Dear colleague,

Does a Cooper pair grow or shrink, and by how much, when we change the attraction, the ionic mass, the electron density or the temperature of your tin sample? I answer for a model metal with an assumed coherence length $\xi_0=230$~nm, and all numbers below belong to that model.

\textbf{The pair before any change.}
The model is a clean, isotropic BCS superconductor with one parabolic band, in zero field. Energies $\epsilon$ count from the Fermi energy $E_F$, and $N_0$ is the density of states there, per unit volume and per spin. An attraction of strength $g$ acts for $|\epsilon|<\hbar\omega_D$, and $\lambda=N_0g$. I take the weak-coupling limit $\Delta\ll\hbar\omega_D\ll E_F$, where $\Delta>0$ is the gap at zero temperature. With $E=\sqrt{\epsilon^2+\Delta^2}$, the gap equation gives
\begin{equation}
\frac1\lambda=\int_0^{\hbar\omega_D}\frac{d\epsilon}{E}\simeq\ln\frac{2\hbar\omega_D}{\Delta},
\qquad \Delta=2\hbar\omega_D\,e^{-1/\lambda}.
\label{gap}
\end{equation}
The ground-state pair amplitude at separation $r$ is the Fourier transform of $u_kv_k=\Delta/2E$. In a volume $\Omega$, after the average over directions,
\begin{equation}
F(r)=\frac1\Omega\sum_{\mathbf k}u_kv_k\,e^{i\mathbf k\cdot\mathbf r}
=N_0\int d\epsilon\,\frac{\Delta}{2E}\,\frac{\sin kr}{kr}.
\end{equation}
I linearise the band, putting $k=k_F+\epsilon/\hbar v_F$ in the sine and $k=k_F$ elsewhere. The part odd in $\epsilon$ drops out. With $t=\epsilon/\Delta$, $\ell=\hbar v_F/\Delta$ and $x=r/\ell$, what remains is
\begin{equation}
F(r)=N_0\Delta\,\frac{\sin k_Fr}{k_Fr}\int_0^{\hbar\omega_D/\Delta}\frac{\cos xt}{\sqrt{1+t^2}}\,dt .
\end{equation}
Integration by parts shows that extending the integral to infinity changes it by less than $2v_F/\omega_Dr$. For $r\gg v_F/\omega_D$ I therefore extend it, and obtain the modified Bessel function $K_0$:
\begin{equation}
F(r)=N_0\Delta\,\frac{\sin k_Fr}{k_Fr}\,K_0\!\left(\frac{r}{\pi\xi_0}\right),
\qquad \xi_0=\frac{\hbar v_F}{\pi\Delta}=\frac{\ell}{\pi}.
\label{amp}
\end{equation}
I adopt this cutoff-free form as the model's amplitude at all $r$; every radius and envelope below refers to it. Since $K_0(x)\sim\sqrt{\pi/2x}\,e^{-x}$ at large $x$, the tail decays over the length $\ell=\pi\xi_0$.

The rms pair radius $R$ is the rms separation with weight $F^2\,d^3r$. Because $k_F\ell=2E_F/\Delta\gg1$, I replace $\sin^2k_Fr$ by $1/2$. The factor $1/r^2$ cancels against the volume element, so
\begin{equation}
R^2=\ell^2\,\frac{\int_0^\infty x^2K_0^2\,dx}{\int_0^\infty K_0^2\,dx}
=\ell^2\,\frac{\pi^2/32}{\pi^2/4},
\qquad R=\frac{\hbar v_F}{2\sqrt2\,\Delta}=1.11\,\xi_0 .
\label{rad}
\end{equation}
In words, the pair is built from a shell in $k$ space of thickness about $\Delta/\hbar v_F$, and a thicker shell makes a smaller pair. Equations~\eqref{gap} and~\eqref{rad} turn this into a rule for small changes:
\begin{equation}
d\ln R=d\ln v_F-d\ln\omega_D-\frac1\lambda\,d\ln\lambda .
\label{rule}
\end{equation}
The same rule holds for $\xi_0$ and $\ell$.

I further assume $v_F=600$~km/s, $k_F=10$~nm$^{-1}$ and $\hbar\omega_D=17$~meV. Then $\Delta=0.547$~meV, $E_F=1.97$~eV, $\lambda=0.242$ and $v_F/\omega_D=23.2$~nm. The starting lengths are $\ell=723$~nm and $R=255$~nm.

\textbf{1. A stronger attraction.}
Raise $g$ by the fraction $\eta=2\,\%$, with the band and $\omega_D$ fixed. The gap grows and the shell thickens, so the pair must shrink. The exponential in Eq.~\eqref{gap} amplifies the change by $1/\lambda=4.13$, and Eq.~\eqref{rule} predicts $-8.3\,\%$. The calculation for the finite step, with primes marking new values, gives
\begin{equation}
\frac{R'}{R}=\frac{\Delta}{\Delta'}=\exp\left[-\frac{\eta}{\lambda(1+\eta)}\right],
\end{equation}
a change of $-7.8\,\%$, to $R'=236$~nm.

The amplitude at a fixed separation has two competing responses. Its prefactor grows with $\Delta$, but its tail decays faster, so I expect a gain at short distance and a loss at long distance. For the envelope $A=N_0\Delta K_0(x)/k_Fr$, the relation $dK_0/dx=-K_1$ gives
\begin{equation}
\left.\frac{\partial\ln A}{\partial\ln\Delta}\right|_r=1-\frac{xK_1(x)}{K_0(x)} .
\end{equation}
This passes from positive to negative at $x=0.595$, that is, at $r=430$~nm. For our finite step, Eq.~\eqref{amp} changes the envelope by $+2.1\,\%$ at $r=250$~nm and by $-12.3\,\%$ at $r=1500$~nm. A stronger attraction thus weakens the pair amplitude far out.

The plot below shows the change of the envelope against $r$ for the $2\,\%$ rise of $g$, with the band and $\omega_D$ fixed, together with the linear response $(\eta/\lambda)(1-xK_1/K_0)$. Both curves show a gain at short distance and a loss that deepens steadily with $r$. The finite step crosses zero slightly before the linear response does at $r=430$~nm.

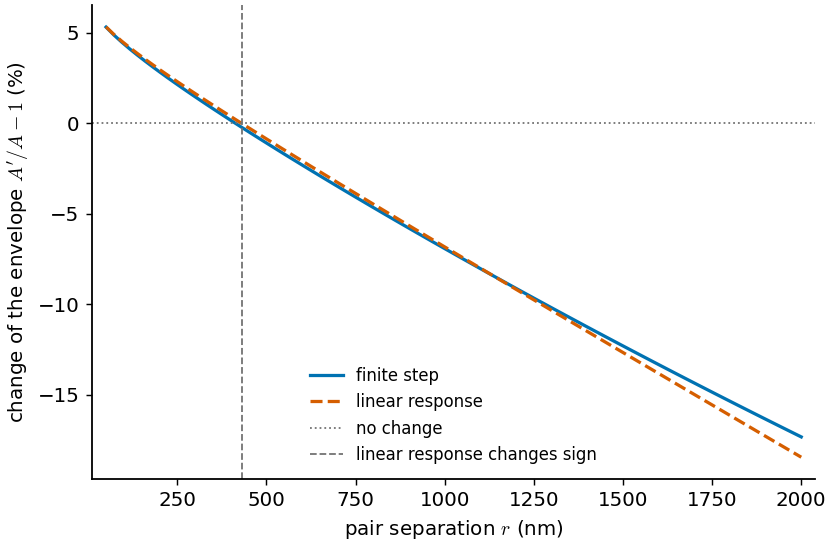

\textbf{2. A heavier isotope.}
Let the ionic mass go from $M=120$~amu to $M'=124$~amu. I assume a harmonic lattice with fixed force constants, so that $\omega_D\propto M^{-1/2}$, and I keep $\lambda$ and the band fixed. Slower vibrations lower the gap, so the pair must grow. Since $\omega_D$ stands in front of the exponential, there is no amplification: Eq.~\eqref{rule} predicts half the fractional mass change, $+1.67\,\%$. The calculation gives
\begin{equation}
\frac{R'}{R}=\sqrt{\frac{M'}{M}},
\end{equation}
a change of $+1.65\,\%$, to $R'=260$~nm. To undo the $2\,\%$ rise of $g$ in this way, you would need a mass larger by $17.6\,\%$.

\textbf{3. More electrons.}
Raise the electron density $n$ by $2\,\%$, with $g$, $\omega_D$ and the band mass $m$ fixed. In a parabolic band $k_F=(3\pi^2n)^{1/3}$, $v_F=\hbar k_F/m$ and $N_0=mk_F/2\pi^2\hbar^2$, so $v_F$ and $\lambda$ both scale as $n^{1/3}$. Faster electrons enlarge the pair, whereas the stronger coupling shrinks it. The second effect carries the factor $1/\lambda>1$ and must win:
\begin{equation}
\frac{d\ln R}{d\ln n}=\frac13\left(1-\frac1\lambda\right)=-1.04.
\end{equation}
The prediction is $-2.09\,\%$. With $s=(n'/n)^{1/3}$, the calculation gives
\begin{equation}
\frac{R'}{R}=s\,\exp\left[\frac1\lambda\left(\frac1s-1\right)\right],
\end{equation}
a change of $-2.04\,\%$, to $R'=250$~nm. The sign depends on what is held fixed. If $\lambda$ stays constant in place of $g$, the gap is unchanged and $R'/R=s$, a change of $+0.66\,\%$.

\textbf{4. A higher temperature.}
At temperature $T$ the gap is $\Delta_T$, and now $E=\sqrt{\epsilon^2+\Delta_T^2}$. With $f$ the Fermi function and $\gamma$ Euler's constant, the weak-coupling BCS relations are
\begin{equation}
\ln\frac{\Delta}{\Delta_T}=2\int_0^\infty\frac{f(E)}{E}\,d\epsilon,
\qquad \pi k_BT_c=e^{\gamma}\Delta ,
\label{gapT}
\end{equation}
so the model has $T_c=3.60$~K. Inserting $\Delta_T$ into Eq.~\eqref{rad} would predict a radius that diverges at $T_c$. However, thermal quasiparticles multiply $u_kv_k$ by $1-2f(E)=\tanh(E/2k_BT)$. This factor removes most weight at the Fermi surface and so broadens the peak in $k$ space. Near $T_c$ its width is set by $k_BT$, which is finite, so the radius must stay finite.

To predict the sign, use the partial fractions
\begin{equation}
\phi(\epsilon)\equiv\frac{\tanh(E/2k_BT)}{E}=4k_BT\sum_{j=0}^\infty\frac{1}{\epsilon^2+W_j^2},
\qquad W_j^2=\Delta_T^2+(2j+1)^2(\pi k_BT)^2 .
\end{equation}
The cosine transform that led to Eq.~\eqref{amp} turns each term into an exponential:
\begin{equation}
F(r)=N_0\Delta_T\,\frac{\sin k_Fr}{k_Fr}\,G(r),
\qquad G(r)=2\pi k_BT\sum_{j=0}^\infty\frac{e^{-W_jr/\hbar v_F}}{W_j}.
\end{equation}
The longest decay length is $\ell_T=\hbar v_F/W_0$. At $T_c$ it equals $e^{-\gamma}\ell$, which is shorter than $\ell$. I therefore predict a smaller pair near $T_c$ than at zero temperature.

For the calculation, the prefactor $\Delta_T$ cancels from the radius, and Parseval's theorem gives
\begin{equation}
R_T^2=\frac{\int_0^\infty r^2G^2\,dr}{\int_0^\infty G^2\,dr}
=(\hbar v_F)^2\,\frac{\int_0^\infty(d\phi/d\epsilon)^2\,d\epsilon}{\int_0^\infty\phi^2\,d\epsilon}.
\label{radT}
\end{equation}
As $T\to T_c$ the series sums to $G=\ln\coth(y/2)$, with $y=\pi k_BT_cr/\hbar v_F$. Solving Eq.~\eqref{gapT} and evaluating Eq.~\eqref{radT} numerically, I find:
\begin{center}
\begin{tabular}{ccccc}
\hline
$T/T_c$ & $\Delta_T/\Delta$ & $\ell_T/\ell$ & $R_T/R$ & $R_T$ (nm)\\
\hline
0 & 1 & 1 & 1 & 255\\
0.5 & 0.957 & 0.765 & 0.962 & 246\\
0.9 & 0.526 & 0.593 & 0.846 & 216\\
$\to1$ & $\to0$ & 0.561 & 0.818 & 209\\
\hline
\end{tabular}
\end{center}
At $T/T_c=0.9$, inserting $\Delta_T$ into Eq.~\eqref{rad} would have multiplied the radius by 1.90, whereas the calculated factor is 0.846: the shortcut gives the wrong sign of the effect. As you warm the model to $T_c$, the pair amplitude vanishes through its prefactor $\Delta_T$, while its radius ends up $18.2\,\%$ below the ground-state value.

With best regards